# Dark Cu plating current on n-Si: which line of this wrong estimate fails past flat band?

## Question

I want the length of a potential pulse that lays down the first Cu nuclei on n-type Si in a fluoride solution, in the dark. My model has these premises:

- The Si surface is planar, free of oxide and free of surface states. The current is that of the bare surface: the nuclei change neither its area nor its electrostatics.
- The donors are fully ionised, with density $N_d$ = 10¹⁵ cm⁻³. Holes are left out, and the silicon does not dissolve.
- Cu(II) is reduced by conduction-band electrons, with no back reaction. Capture of the first electron limits the rate and the second follows at once from the same band, so $z=2$ electrons pass per atom.
- The Cu(II) concentration at the reaction plane is held at $c$ = 10 mol/m³, and the temperature is $T$ = 298.15 K.
- The rate constant $k$ has the assumed value $k_0$ = 10⁻²³ cm⁴/s at flat band.

$E$ is the electrode potential without ohmic drop, $E_{fb}$ the flat-band potential and $i$ the magnitude of the cathodic current density. I write $q$ for the elementary charge, $F$ for the Faraday constant and $V_T=k_BT/q$ = 25.7 mV. The pulse goes to $E-E_{fb}$ = −350 mV and should deposit $N_{\rm Cu}$ = 10¹³ atoms per cm². The charging transient is not counted in its length.

**The following attempt is wrong, and so is its result.**

**Line 1.** The transfer is first order in Cu(II) and in the electron density $n_s$ at the surface:

$$i=zFkc\,n_s .$$

**Line 2.** The electrons are in equilibrium with the bulk and obey Boltzmann statistics. Let the band bending $\psi$ be the electrostatic potential of the bulk minus that of the surface, positive in depletion. Then

$$n_s=N_d\,e^{-\psi/V_T}.$$

**Line 3.** The band edges are pinned at the surface, so at my pulse potential $\psi=E-E_{fb}$ and $k=k_0$.

**Line 4.** The current is therefore

$$i_{\rm pin}=i_{fb}\exp\left(-\frac{E-E_{fb}}{V_T}\right),\qquad i_{fb}=zFk_0cN_d .$$

This gives $i_{fb}$ = 1.93 × 10⁻⁸ A/cm², and a tenfold rise for each $V_T\ln 10$ = 59.2 mV in the negative direction. At the pulse potential I get the **wrong answer** $i_{\rm pin}$ = 15.9 mA/cm², and with it the wrong pulse length $zqN_{\rm Cu}/i_{\rm pin}$ = 0.201 ms.

Which line fails, how could I have seen it from the result, and how large is the error?

## Answer

Line 3 fails. Line 4 is a law for depletion, and a pulse negative of $E_{fb}$ puts the electrode in accumulation. The electrons gathered at the surface there carry enough charge to change the voltage across the solution side of the interface, and that change moves the band edges. To see this, compute the charge that goes with your $n_s$. All numbers below belong to your model with its assumed parameters.

### The charge behind a given band bending

Let $x$ be the depth into a thick silicon electrode and $\phi(x)$ the electrostatic potential. Define

$$U(x)=\frac{\phi(\infty)-\phi(x)}{V_T},\qquad u=U(0)=\frac{\psi}{V_T}.$$

The electron density is $N_de^{-U}$, so the charge density is $\rho=qN_d(1-e^{-U})$. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, with $\varepsilon_r$ = 11.7 for Si (compiled value at 300 K, Ioffe Institute, used unchanged at your temperature). Poisson's equation becomes

$$U''=\frac{1-e^{-U}}{L_D^2},\qquad L_D^2=\frac{\varepsilon V_T}{qN_d}.$$

Multiply by $U'$ and integrate from the bulk, where $U=U'=0$:

$$\tfrac12\,(L_DU')^2=\int_0^U\left(1-e^{-s}\right)ds=U-1+e^{-U}. \tag{1}$$

The charge per area in the silicon is $Q=\int_0^\infty\rho\,dx=-\varepsilon V_TU'(0)$. Since $U$ decays towards the bulk, $U'(0)$ has the sign opposite to $u$, and

$$Q=Q_0\,G(u),\qquad G(u)=\operatorname{sgn}(u)\sqrt{u-1+e^{-u}}, \tag{2}$$

where $Q_0=\sqrt{2\varepsilon qV_TN_d}$ = 0.00292 µC/cm². The capacitance of the space-charge layer, per area, is

$$C_{sc}=\frac{dQ}{d\psi}=\frac{Q_0}{V_T}\,G'(u),\qquad G'(u)=\frac{1-e^{-u}}{2G(u)}>0. \tag{3}$$

The two sides of flat band differ sharply. For $u\gg1$, $G\simeq\sqrt{u-1}$, so the depletion charge grows as a square root. For $-u\gg1$, $G\simeq-e^{-u/2}$, so the accumulation charge grows exponentially.

### The symptom: the voltages do not add up

The countercharge $-Q$ lies in the solution. Let a charge-free Helmholtz layer separate it from the silicon, with a constant capacitance of assumed value $C_H$ = 3 µF/cm². Take the potential drop in the solution beyond this layer as zero, and any surface dipole as independent of $E$.

Let $\Delta\phi_H$ be the potential of the Si surface minus that of the solution, counted from its value at flat band. Gauss's law and the addition of voltages in series give

$$\Delta\phi_H=\frac{Q}{C_H},\qquad E-E_{fb}=\psi+\Delta\phi_H . \tag{4}$$

Now put your solution into these relations. You took $\psi$ = −350 mV, which means $n_s$ = 8.25 × 10²⁰ cm⁻³ and, by (2), $Q$ = −2.65 µC/cm². That charge needs

$\Delta\phi_H$ = −884 mV.

**The voltage that line 3 set to zero comes out 2.5 times as large as the whole applied voltage.** By (4), the band bending you used belongs to $E-E_{fb}$ = −1.23 V, and not to the potential of your pulse.

The capacitance shows the same contradiction. Differentiating (4) gives

$$\frac{dE}{dQ}=\frac1{C_{sc}}+\frac1{C_H},$$

so the capacitance $dQ/dE$ of the electrode is smaller than $C_H$. Line 3 makes it equal to $C_{sc}$, which by (3) is 51.6 µF/cm² in your solution, or 17 times $C_H$.

For comparison, make the first check in depletion, at $E-E_{fb}$ = 200 mV. Pinned edges then imply $\Delta\phi_H$ = 2.54 mV, which is 1.3 % of the applied voltage.

### The faulty line

Line 3 makes two claims, and both amount to $\Delta\phi_H=0$.

The first is $\psi=E-E_{fb}$. By (4), the bands bend by what is left after the Helmholtz layer has taken its share. In accumulation the true bending is smaller in magnitude than the applied voltage, so line 3 overestimates $n_s$.

The second is $k=k_0$. The energy of an electron at the surface band edge, measured against the levels of the ions in solution, changes by $-q\,\Delta\phi_H$. In accumulation $\Delta\phi_H$ is negative, so the band edges rise and the electron transfer gains driving force. A repair needs a premise for what this does to $k$.

### The mended derivation

Let the activation energy fall by a constant fraction $\alpha$ of the rise of the band edge, with $0<\alpha<1$ and an unchanged prefactor. I use the assumed value $\alpha$ = 0.5. Then

$$k=k_0\,e^{-\alpha\Delta\phi_H/V_T}. \tag{5}$$

Introduce the reduced quantities

$$v=\frac{E-E_{fb}}{V_T},\qquad y=\frac{\Delta\phi_H}{V_T},\qquad \lambda=\frac{Q_0}{C_HV_T}.$$

Your electrode has $\lambda$ = 0.0379. Equations (2) and (4) now replace the first claim of line 3 by

$$v=u+y,\qquad y=\lambda\,G(u). \tag{6}$$

Because $G'>0$, the sum $u+\lambda G(u)$ rises monotonically from $-\infty$ to $+\infty$. Each potential therefore has one solution $u$, and both $u$ and $y$ have the sign of $v$.

Lines 1 and 2 stand. Together with (5) they give

$$i=i_{fb}\,e^{-u-\alpha y}. \tag{7}$$

Substitute $u=v-y$ and use $i_{\rm pin}=i_{fb}e^{-v}$:

$$\boxed{\,i=i_{\rm pin}\exp\left[\frac{(1-\alpha)\,\Delta\phi_H}{V_T}\right]\,} \tag{8}$$

A millivolt dropped in the silicon acts on the logarithm of the current with weight 1, and a millivolt dropped across the Helmholtz layer acts with weight $\alpha$. Line 4 gives both the weight 1. It therefore overestimates the current in accumulation, where $\Delta\phi_H<0$, and underestimates it in depletion, where $\Delta\phi_H>0$.

For the slope, define the capacitance ratio

$$r=\frac{C_{sc}}{C_H}=\lambda\,G'(u)=\frac{dy}{du}.$$

From (6), $dv/du=1+r$, so the Helmholtz layer takes the fraction $r/(1+r)$ of a small change in potential. From (7), $d\ln i/du=-(1+\alpha r)$. The potential change per decade of current is then

$$b=-\frac{dE}{d\log_{10}i}=V_T\ln10\;\frac{1+r}{1+\alpha r}. \tag{9}$$

This increases with $r$, from 59.2 mV at $r=0$ towards $V_T\ln10/\alpha$ = 118 mV as $r\to\infty$.

### Depletion: line 4 is recovered

For $v>0$ we have $0<u<v$ and $G^2=u-1+e^{-u}<u$. Hence $0<y<\lambda\sqrt v$, and (8) gives

$$1<\frac{i}{i_{\rm pin}}<\exp\left[(1-\alpha)\lambda\sqrt v\right]. \tag{10}$$

At $E-E_{fb}$ = 200 mV the upper bound is 1.054, and solving (6) gives the ratio 1.050.

The slope can be bounded too. The function $D(u)=2G^2-(1-e^{-u})^2$ vanishes at $u=0$ and has the derivative $2(1-e^{-u})^2\ge0$. So $D\ge0$ in depletion, which by (3) means $G'\le1/\sqrt2$, with equality in the limit of flat band. Thus $r\le\lambda/\sqrt2$ = 0.0268, and throughout depletion the slope of your model lies between 59.2 and 59.9 mV per decade.

For $\lambda\ll1$ and $\lambda\sqrt v\ll1$, the dark plating current in depletion therefore reduces to

$$i=zFk_0cN_d\exp\left[-\frac{q(E-E_{fb})}{k_BT}\right],\qquad b=\frac{k_BT}{q}\ln10 .$$

Since $\lambda\propto\sqrt{N_d}/C_H$, these premises restrict the doping as well as the potential.

### Accumulation: the band edges move

When $e^{-u}\gg1-u$, equation (2) reduces to $G=-e^{-u/2}$. Then $|y|=\lambda e^{-u/2}$ and $r=|y|/2$. With $-u=|v|-|y|$, equation (6) becomes

$$|y|\,e^{|y|/2}=\lambda\,e^{|v|/2}.$$

Its solution uses the principal branch of the Lambert function, defined by $W(s)\,e^{W(s)}=s$:

$$\Delta\phi_H=-2V_T\,W\!\left(\tfrac12\lambda\,e^{|v|/2}\right). \tag{11}$$

At your pulse potential this gives -108.02 mV. The numerical root of the full equation (6) gives -108.00 mV.

In the same limit the capacitance ratio can be written with the surface density:

$$r=\sqrt{\frac{n_s}{n^*}},\qquad n^*=\frac{2C_H^2V_T}{q\varepsilon}. \tag{12}$$

The density $n^*$ does not depend on the doping, and here it is 2.79 × 10¹⁸ cm⁻³. At $n_s=n^*$ the two capacitances are equal and $|y|=2$, so this point lies at

$$E-E_{fb}=-V_T\left[\ln\frac{n^*}{N_d}+2\right],$$

which is −255 mV. Beyond it, more than half of each further millivolt goes into moving the band edges. Your pulse lies beyond it, with $r$ = 2.10 and a Helmholtz share of 68 % of a small change about that potential.

### The size of the error

Each row below comes from solving (6) for $u$ and then evaluating (7) and (9). The last row is your pulse.

| $E-E_{fb}$ (mV) | $\psi$ (mV) | $\Delta\phi_H$ (mV) | $i_{\rm pin}$ (A/cm²) | $i$ (A/cm²) | $i_{\rm pin}/i$ | $b$ (mV per decade) |
|---|---|---|---|---|---|---|
| 200 | 197.5 | 2.5 | 8.03 × 10⁻¹² | 8.43 × 10⁻¹² | 0.952 | 59.4 |
| 0 | 0 | 0 | 1.93 × 10⁻⁸ | 1.93 × 10⁻⁸ | 1 | 59.9 |
| −100 | -94.3 | -5.7 | 9.46 × 10⁻⁷ | 8.46 × 10⁻⁷ | 1.12 | 62.6 |
| −250 | -201.2 | -48.8 | 3.25 × 10⁻⁴ | 1.26 × 10⁻⁴ | 2.58 | 78.2 |
| −350 | -242.0 | -108.0 | 0.0159 | 0.00194 | 8.18 | 89.5 |

The error sets in gradually. By (8), line 4 is too high by a factor $f$ when $|y|=\ln f/(1-\alpha)$. For $f$ = 1.1, equations (2) and (6) place this at $E-E_{fb}$ = −92.0 mV. The last column shows how the failure appears in a plot of $\log_{10}i$ against $E$: the straight line of the depletion range bends over.

The current for pinned edges (line 4) is compared below with that for moving edges, from (6) and (7), at fixed $i_{fb}$ = 1.93 × 10⁻⁸ A/cm², $\lambda$ = 0.0379 and $\alpha$ = 0.5. The two nearly coincide in depletion and around flat band, but in accumulation the mended curve falls ever further below the straight line. The gap is already plain where $C_{sc}=C_H$, at $E-E_{fb}$ = −255 mV, and it reaches a factor of 8.18 at your pulse potential.

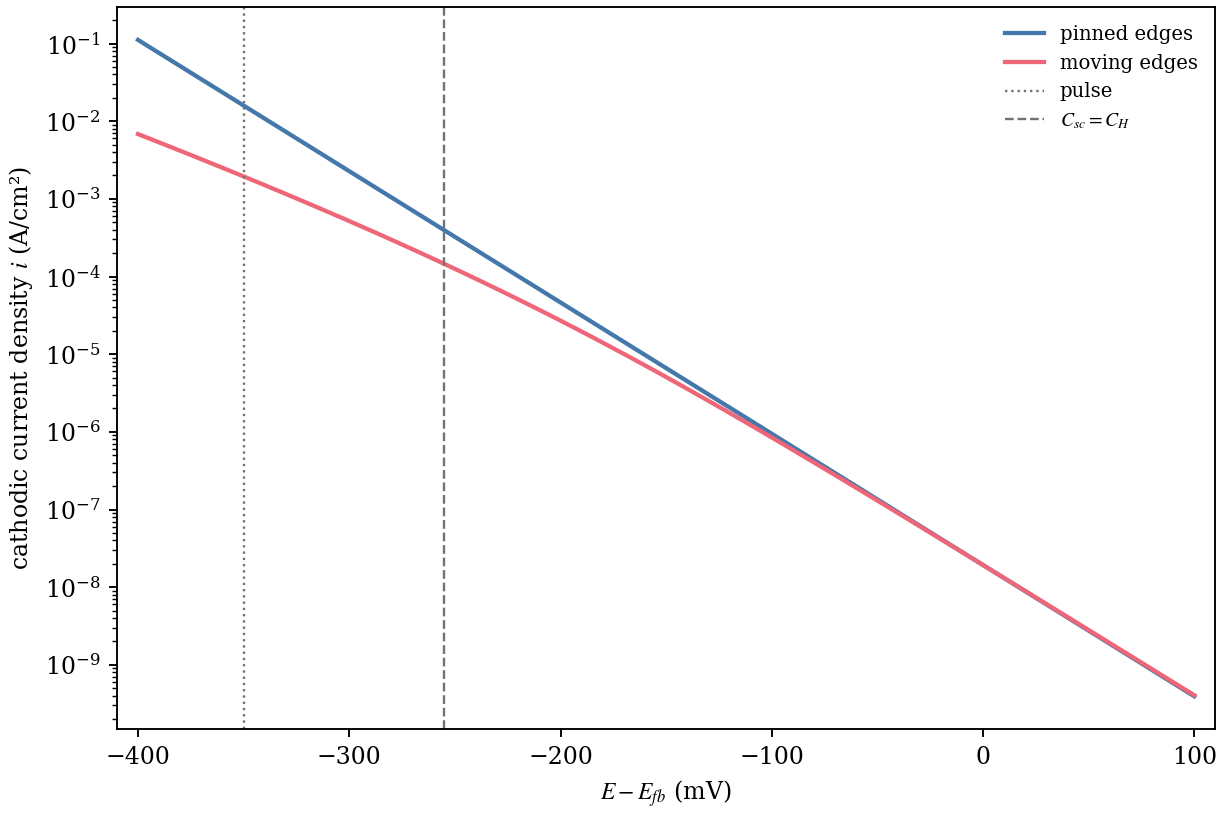

At your pulse potential the surface density is $n_s$ = 1.23 × 10¹⁹ cm⁻³. Line 3 made it too large by the factor $e^{|y|}$ = 66.9, and made $k$ too small by the factor $e^{\alpha|y|}$ = 8.18. The two errors partly cancel, so correcting $n_s$ while keeping $k=k_0$ would leave the current too low by the second factor.

**The mended current is 1.94 mA/cm², and the attempt is too high by a factor of 8.18.** The pulse must last 1.65 ms. Your pulse of 0.201 ms would deposit 1.22 × 10¹² Cu atoms per cm² instead of 10¹³.

The error factor does not depend on $k_0$ or $c$, which cancel in (8). It does depend on $\alpha$, which leaves the electrostatics (6) unchanged. The alternative assumed values $\alpha$ = 0.3 and 0.7 give factors of 19.0 and 3.53.

### Checking line 2 at this surface density

Boltzmann statistics require $n_s$ to be small against the effective density of states $N_c$ of the conduction band. For a parabolic band with the assumed value $N_c$ = 3 × 10¹⁹ cm⁻³, the attempt has $n_s/N_c$ = 27 and the mended solution has 0.41. To find what this does to the result, repeat the calculation with the Fermi–Dirac integrals

$$\mathcal F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{s^j\,ds}{1+e^{s-\eta}} .$$

The local electron density is now $N_c\mathcal F_{1/2}(\eta_b-U)$, where bulk neutrality fixes $\eta_b$ through $N_c\mathcal F_{1/2}(\eta_b)=N_d$. Since $d\mathcal F_{3/2}/d\eta=\mathcal F_{1/2}$, the integration that led to (1) gives

$$G^2=u+\frac{N_c}{N_d}\left[\mathcal F_{3/2}(\eta_b-u)-\mathcal F_{3/2}(\eta_b)\right]. \tag{13}$$

Changing the statistics does not rescue line 3. With pinned edges, (13) implies $\Delta\phi_H$ = −514 mV, still larger in magnitude than the applied voltage.

Using (13) in (6) instead gives $\Delta\phi_H$ = −107 mV and $n_s$ = 1.13 × 10¹⁹ cm⁻³. With line 1 and (5) kept as the rate law, the current is 1.74 mA/cm². This is 10 % below the Boltzmann result, and it raises the factor by which the attempt is too high to 9.13.

### Range of validity

Equations (6) to (9) rest on a bare planar surface without surface states or holes, a fixed $c$, a constant $C_H$ and $\alpha$, and electrons that follow the local potential in Boltzmann equilibrium with the bulk. Under these premises line 4 gives the current when

$$(1-\alpha)\,\frac{|Q|}{C_HV_T}\ll1 .$$

The left side is 0.049 in the depletion row of the table and 2.1 at your pulse potential.